# Velocity autocorrelation of a Brownian sphere with Basset–Boussinesq memory

## Premises and conventions

1. A rigid sphere of radius $a$ and mass $M$ is immersed in an unbounded, incompressible Newtonian fluid of density $\rho$, shear viscosity $\eta$ and kinematic viscosity $\nu=\eta/\rho$. The fluid does not slip on the sphere.
2. The mean motion caused by a weak external force on the sphere obeys, at all times, Newton's law and the Navier–Stokes equations linearised about rest. In keeping with the linearisation, the boundary condition is imposed on the undisplaced surface.
3. In the absence of that force, sphere and fluid are in classical thermal equilibrium at temperature $T$.

Let $X$ be one Cartesian coordinate of the centre and $U=\dot X$. The velocity autocorrelation function and the mean-square displacement are

$$C(t)=\langle U(t)U(0)\rangle,\qquad W(t)=\langle[X(t)-X(0)]^2\rangle .$$

Both refer to one component; by isotropy their three-dimensional counterparts are $3C$ and $3W$. A tilde denotes the Laplace transform, $\tilde C(s)=\int_0^\infty e^{-st}C(t)\,dt$, and $\sqrt s$ is the principal root. The abbreviations are

$$\zeta_0=6\pi\eta a,\qquad m_f=\tfrac43\pi a^3\rho,\qquad M^*=M+\tfrac12m_f,$$

$$t_f=\frac{a^2}{\nu},\qquad \tau=\frac{M^*}{\zeta_0},\qquad D=\frac{k_BT}{\zeta_0}.$$

Here $m_f$ is the mass of the displaced fluid and $t_f$ is the time scale for vorticity to diffuse over one radius.

## Statement

The fluid exerts on the sphere the force $-\zeta(s)\tilde U(s)$, with

$$\zeta(s)=\zeta_0\left[1+\sqrt{st_f}\right]+\tfrac12m_fs. \tag{1}$$

Define $p$ and $q$ by

$$p+q=\frac{\zeta_0\sqrt{t_f}}{M^*},\qquad pq=\frac{\zeta_0}{M^*}, \tag{2}$$

and write $E_p(t)=e^{p^2t}\operatorname{erfc}(p\sqrt t)$, and likewise $E_q(t)$. Take $M/m_f\neq5/8$, which makes $p\ne q$. Then for $t>0$

$$C(t)=\frac{k_BT}{M^*}\,\frac{pE_p(t)-qE_q(t)}{p-q}. \tag{3}$$

The initial value and the long-time tail are

$$C(0^+)=\frac{k_BT}{M^*},\qquad C(t)\sim\frac{2k_BT}{3\rho}\,(4\pi\nu t)^{-3/2}\quad(t\to\infty). \tag{4}$$

The mean-square displacement is

$$W(t)=2D\left[t-2\sqrt{\frac{t_ft}{\pi}}+t_f-\tau+\frac{pq}{p-q}\left(\frac{E_p(t)}{p^3}-\frac{E_q(t)}{q^3}\right)\right], \tag{5}$$

and at long times

$$W(t)=2Dt\left[1-2\sqrt{\frac{t_f}{\pi t}}+\frac{t_f-\tau}{t}+O(t^{-3/2})\right]. \tag{6}$$

## Proof

### Step 1. The flow around the sphere

Let sphere and fluid be at rest until the external force starts to act at $t=0$. In Steps 1 and 2, $U$ denotes the resulting mean velocity of the sphere. The transforms $\mathbf u$ and $P$ of the fluid velocity and excess pressure satisfy

$$\rho s\,\mathbf u=-\nabla P+\eta\nabla^2\mathbf u,\qquad \nabla\cdot\mathbf u=0. \tag{7}$$

Take $s$ real and positive; other values follow by analytic continuation. The solution that equals the sphere's velocity at $r=a$ and decays at infinity is unique. Indeed, the difference $\mathbf v$ of two solutions vanishes on the sphere, and multiplying its equation by $\mathbf v$ and integrating over the fluid gives $\int(\rho s|\mathbf v|^2+\eta|\nabla\mathbf v|^2)\,dV=0$, so $\mathbf v=0$.

Use spherical coordinates with the polar axis along the motion, and try

$$u_r=\frac{2f(r)}{r^2}\cos\theta,\qquad u_\theta=-\frac{f'(r)}{r}\sin\theta .$$

This field is divergence-free for any $f$. Its vector Laplacian has the same form, with $f$ replaced by $f''-2f/r^2$. Put $\kappa=\sqrt{s/\nu}$, so that $\kappa a=\sqrt{st_f}$ and $\rho s=\eta\kappa^2$. Two decaying solutions are then available.

- The choice $f=1/r$ gives the potential flow $\mathbf u=\nabla(-\cos\theta/r^2)$. Its Laplacian vanishes, and (7) holds with $P=\rho s\cos\theta/r^2$.
- The choice $f=(1/r+\kappa)e^{-\kappa(r-a)}$ obeys $f''-2f/r^2=\kappa^2f$. The viscous term then balances the inertial term, and (7) holds with $P=0$.

Their superposition is

$$f=\frac Ar+B\left(\frac1r+\kappa\right)e^{-\kappa(r-a)},\qquad P=\frac{\rho sA\cos\theta}{r^2}.$$

No slip requires $u_r=\tilde U\cos\theta$ and $u_\theta=-\tilde U\sin\theta$ at $r=a$, that is, $f(a)=\tilde Ua^2/2$ and $f'(a)=\tilde Ua$. Written out, these conditions are

$$A+B(1+\kappa a)=\tfrac12\tilde Ua^3,\qquad -A-B(1+\kappa a+\kappa^2a^2)=\tilde Ua^3 .$$

Adding them gives $B$, and the first then gives $A$:

$$B=-\frac{3\tilde Ua}{2\kappa^2},\qquad A=\frac{\tilde Ua^3}{2}\left(1+\frac3{\kappa a}+\frac3{\kappa^2a^2}\right). \tag{8}$$

### Step 2. The friction and the equation of motion

The normal stress is $\sigma_{rr}=-P+2\eta\,\partial_ru_r$. The derivative $\partial_ru_r=2(f'/r^2-2f/r^3)\cos\theta$ vanishes at $r=a$ by the boundary conditions, so on the surface

$$\sigma_{rr}=-\frac{\eta\tilde U}{2a}\left(3+3\kappa a+\kappa^2a^2\right)\cos\theta .$$

The shear stress is

$$\sigma_{r\theta}=\eta\left[r\,\partial_r\frac{u_\theta}{r}+\frac1r\partial_\theta u_r\right]=-\frac{\eta}{r}\left(f''-\frac{2f'}r+\frac{2f}{r^2}\right)\sin\theta .$$

At $r=a$ we have $f'=2f/a$, so the last bracket equals $f''-2f/a^2=\kappa^2B(1+\kappa a)/a$. With (8),

$$\sigma_{r\theta}=\frac{3\eta\tilde U}{2a}(1+\kappa a)\sin\theta .$$

The force along the axis is the surface integral of $\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta$. The integrals of $\cos^2\theta$ and $\sin^2\theta$ over the sphere are $4\pi a^2/3$ and $8\pi a^2/3$, so the force is

$$-\frac{2\pi}3\eta a\tilde U\left(3+3\kappa a+\kappa^2a^2\right)-4\pi\eta a\tilde U(1+\kappa a)=-\zeta_0\left(1+\kappa a+\frac{\kappa^2a^2}{9}\right)\tilde U .$$

Since $\zeta_0\kappa^2a^2/9=\tfrac23\pi a^3\rho s=m_fs/2$, this proves (1).

With the external force $F(t)$, Newton's law becomes

$$[Ms+\zeta(s)]\,\tilde U=\tilde F. \tag{9}$$

Write $\sqrt s\,\tilde U=s^{-1/2}\cdot s\tilde U$. The first factor is the transform of $(\pi t)^{-1/2}$, and for $U(0)=0$ the second is the transform of $\dot U$. The convolution theorem turns (9) into the Basset–Boussinesq equation

$$M^*\dot U=-\zeta_0U-\zeta_0\sqrt{\frac{t_f}{\pi}}\int_0^t\frac{\dot U(t')}{\sqrt{t-t'}}\,dt'+F(t).$$

The fluid thus contributes the Stokes drag, an added mass $m_f/2$ and a memory of earlier accelerations.

### Step 3. From response to fluctuations

The force adds the term $-XF(t)$ to the Hamiltonian. For a classical system initially in equilibrium, the fluctuation–dissipation theorem gives the mean velocity, to first order in $F$, as

$$\langle U(t)\rangle_F=\frac1{k_BT}\int_0^tC(t-t')F(t')\,dt' .$$

Its transform is $\tilde C\tilde F/k_BT$. By premise 2 this is the mean velocity in (9), for arbitrary $\tilde F$. Therefore

$$\tilde C(s)=\frac{k_BT}{Ms+\zeta(s)}=\frac{k_BT}{M^*s+\zeta_0\sqrt{t_f}\,\sqrt s+\zeta_0}. \tag{10}$$

### Step 4. Factorisation

The denominator of (10) is quadratic in $\sqrt s$, and by (2) it equals $M^*(\sqrt s+p)(\sqrt s+q)$. Solving (2) gives

$$p,\,q=\frac{\sqrt{t_f}\pm\sqrt{t_f-4\tau}}{2\tau}. \tag{11}$$

Because $\zeta_0t_f=9m_f/2$, the ratio of the two times is $\tau/t_f=(2M/m_f+1)/9$. The discriminant $t_f-4\tau$ therefore vanishes at $M/m_f=5/8$. For a lighter sphere $p$ and $q$ are real and positive. For a heavier sphere they are complex conjugates with real part $\sqrt{t_f}/2\tau$. In both cases their real parts are positive, and (3) is real. Partial fractions give

$$\tilde C(s)=\frac{k_BT}{M^*}\,\frac1{p-q}\left[\frac1{\sqrt s+q}-\frac1{\sqrt s+p}\right]. \tag{12}$$

### Step 5. Inversion

For $\operatorname{Re}p>0$,

$$\frac1{\sqrt s+p}=\int_0^\infty e^{-p\xi}\,e^{-\xi\sqrt s}\,d\xi .$$

The factor $e^{-\xi\sqrt s}$ is the Laplace transform of $\xi e^{-\xi^2/4t}/(2\sqrt\pi\,t^{3/2})$. The double integral over $\xi$ and $t$ converges absolutely, so the order of integration may be exchanged, and $1/(\sqrt s+p)$ is the transform of

$$h_p(t)=\frac1{2\sqrt\pi\,t^{3/2}}\int_0^\infty\xi\,e^{-p\xi-\xi^2/4t}\,d\xi . \tag{13}$$

Completing the square in the exponent gives

$$\int_0^\infty e^{-p\xi-\xi^2/4t}\,d\xi=\sqrt{\pi t}\;E_p(t). \tag{14}$$

Integrate (13) by parts, using $\xi e^{-\xi^2/4t}=-2t\,\partial_\xi e^{-\xi^2/4t}$, and insert (14):

$$h_p(t)=\frac1{\sqrt{\pi t}}-pE_p(t). \tag{15}$$

By (12), $C=(k_BT/M^*)(h_q-h_p)/(p-q)$. The terms $(\pi t)^{-1/2}$ cancel in the difference, which leaves (3).

### Step 6. Initial value

Since $E_p(0)=E_q(0)=1$, equation (3) gives $C(0^+)=k_BT/M^*$.

The origin of the mass $M^*$ is seen in (8). As $s\to\infty$, which corresponds to short times, $A\to\tilde Ua^3/2$ and the second part of $f$ vanishes at every $r>a$. A sphere set suddenly in motion is therefore accompanied at once by the potential flow with $f=Ua^3/2r$. That flow has the kinetic energy

$$\frac\rho2\int_{r>a}\left(\frac{Ua^3}{2r^3}\right)^2(4\cos^2\theta+\sin^2\theta)\,dV=\tfrac14m_fU^2 .$$

Sphere and potential flow together carry $M^*U^2/2$, and the initial value in (4) assigns to this energy the equipartition mean $k_BT/2$.

### Step 7. Long-time tail

As $t\to\infty$, the integral in (13) tends to $\int_0^\infty\xi e^{-p\xi}d\xi=1/p^2$ by dominated convergence. Hence

$$C(t)\sim\frac{k_BT}{M^*}\,\frac{q^{-2}-p^{-2}}{p-q}\,\frac1{2\sqrt\pi\,t^{3/2}}=\frac{k_BT}{M^*}\,\frac{p+q}{(pq)^2}\,\frac1{2\sqrt\pi\,t^{3/2}} .$$

By (2), $(p+q)/(pq)^2=M^*\sqrt{t_f}/\zeta_0$. With $\zeta_0=6\pi\rho\nu a$ and $\sqrt{t_f}=a/\sqrt\nu$,

$$C(t)\sim\frac{k_BT\sqrt{t_f}}{2\sqrt\pi\,\zeta_0\,t^{3/2}}=\frac{k_BT}{12\rho\,(\pi\nu t)^{3/2}},$$

which is the second part of (4). Both the mass and the radius of the sphere have cancelled. The tail is integrable, and (10) at $s\to0$ gives $\int_0^\infty C\,dt=k_BT/\zeta_0=D$, the Stokes–Einstein value.

### Step 8. Mean-square displacement

The displacement is the time integral of $U$, and $C$ is even because the equilibrium is stationary. Thus

$$W(t)=2\int_0^t(t-t')\,C(t')\,dt',\qquad \tilde W=\frac{2\tilde C}{s^2}.$$

Put $w=\sqrt s$. Equation (10) reads $\tilde C=D/(1+\sqrt{t_f}\,w+\tau w^2)$, and its expansion about $w=0$ begins $D[1-\sqrt{t_f}\,w+(t_f-\tau)w^2]$. This fixes the first three terms of the partial-fraction decomposition

$$\frac{\tilde W}{2D}=\frac{pq}{w^4(w+p)(w+q)}=\frac1{w^4}-\frac{\sqrt{t_f}}{w^3}+\frac{t_f-\tau}{w^2}+\frac{c_0}w+\frac{c_p}{w+p}+\frac{c_q}{w+q}.$$

The residues at $w=-p$ and $w=-q$ are

$$c_p=-\frac{pq}{p^4(p-q)},\qquad c_q=\frac{pq}{q^4(p-q)} .$$

The left side decays faster than $1/w$ at large $w$, so $c_0+c_p+c_q=0$.

The powers $w^{-4}$, $w^{-3}$, $w^{-2}$ and $w^{-1}$ are the transforms of $t$, $2\sqrt{t/\pi}$, $1$ and $(\pi t)^{-1/2}$, and the last two fractions are inverted by (15). The terms in $(\pi t)^{-1/2}$ have the total coefficient $c_0+c_p+c_q=0$, and the remaining terms are (5).

Equation (14) gives the bound $|E_p(t)|\le1/(\sqrt{\pi t}\operatorname{Re}p)$, and likewise for $E_q$. The last term in the bracket of (5) is therefore $O(t^{-1/2})$, and taking out a factor $t$ proves (6). The ratio $W/2Dt$ approaches unity from below, with a deficit that decays as $t^{-1/2}$. ∎

## Illustration: a latex suspension in diffusing-wave spectroscopy

Consider a model latex suspension at $T$ = 300 K. Its assumed parameters are a sphere radius of 500 nm, a sphere density of 1050 kg/m³, a fluid density of 1000 kg/m³ and a viscosity of 0.001 Pa s. The spheres are taken to move independently, each according to (3) and (5), with Gaussian displacements.

The light has wavenumber $k_0=2\pi/\lambda$ in the suspension, with an assumed $\lambda$ = 400 nm. The detected light is taken to follow mutually uncorrelated paths of a single length $L$. Each path has $L/l$ scatterings by distinct spheres, where $l$ is the scattering mean free path. A scattering through the angle $\vartheta_j$ has a wavevector transfer $\mathbf Q_j$ with $Q_j^2=2k_0^2(1-\cos\vartheta_j)$.

In a time $t$ the phase of a path changes by $\sum_j\mathbf Q_j\cdot\Delta\mathbf r_j$, where $\Delta\mathbf r_j$ is the displacement of sphere $j$. This is a Gaussian variable of variance $W\sum_jQ_j^2$. As a last premise, replace $\sum_jQ_j^2$ by its mean $2k_0^2L/l^*$, where $l^*=l/(1-\langle\cos\vartheta\rangle)$ is the transport mean free path. The normalised field autocorrelation is the average of the phase factor, which for a Gaussian phase is the exponential of minus half the variance:

$$g_1(t)=\exp\left[-k_0^2\,\frac L{l^*}\,W(t)\right]. \tag{16}$$

We assume $L/l^*$ = 2000.

These parameters give $t_f$ = 250 ns, $\tau$ = 86.1 ns, $D$ = 4.39 × 10⁻¹³ m²/s and $\sqrt{C(0^+)}$ = 2.26 mm/s. The mass ratio $M/m_f$ = 1.05 exceeds 5/8, so the roots (11) are complex: $p\sqrt{t_f}$ and $q\sqrt{t_f}$ equal 1.45 ± 0.892 i.

The table follows from (3), (4), (5) and (16). Its last column is (16) with $W$ replaced by $2Dt$.

| $t/t_f$ | $C/C(0^+)$ | tail (4) over $C(0^+)$ | $W/2Dt$ | $g_1$ | $g_1$ for $W=2Dt$ |
|---|---|---|---|---|---|
| 0.1 | 0.367 | 3.07 | 0.0864 | 0.999 | 0.989 |
| 1 | 0.0613 | 0.0972 | 0.355 | 0.962 | 0.897 |
| 10 | 0.00293 | 0.00307 | 0.703 | 0.467 | 0.338 |
| 100 | 9.67 × 10⁻⁵ | 9.72 × 10⁻⁵ | 0.894 | 6.19 × 10⁻⁵ | 1.95 × 10⁻⁵ |

At each tabulated time the field correlation of the model is larger than simple diffusion predicts. At $t/t_f$ = 10 the root-mean-square displacement along one axis is 1.24 nm, and $g_1$ has fallen to 0.467 instead of 0.338. Interpreting that value of $g_1$ as simple diffusion would return the apparent coefficient $W/2t$, which is 0.703 times $D$. At $t/t_f$ = 100 the velocity autocorrelation agrees with its $t^{-3/2}$ tail to within one percent and has dropped to 9.67 × 10⁻⁵ of its initial value, while the apparent diffusion coefficient is still 10.6 percent below $D$.

Time runs over four decades around $t_f$ in the plot, which shows the velocity autocorrelation (3), in units of $k_BT/m_f$, for the latex sphere with $M/m_f$ = 1.05 and for spheres of the same radius with $M/m_f$ = 4 and 10, all in the same fluid. At short times the curves lie apart, because each starts from its own value $k_BT/M^*$. At long times all three approach the same $t^{-3/2}$ tail (4), which does not depend on the mass of the sphere.

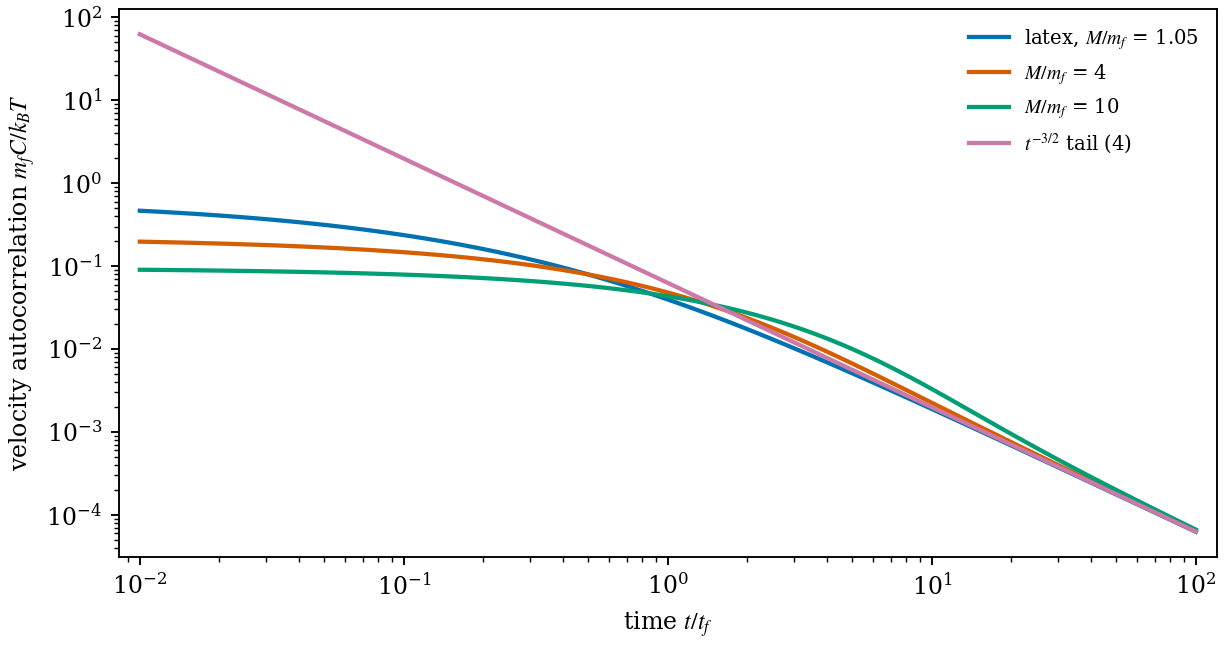

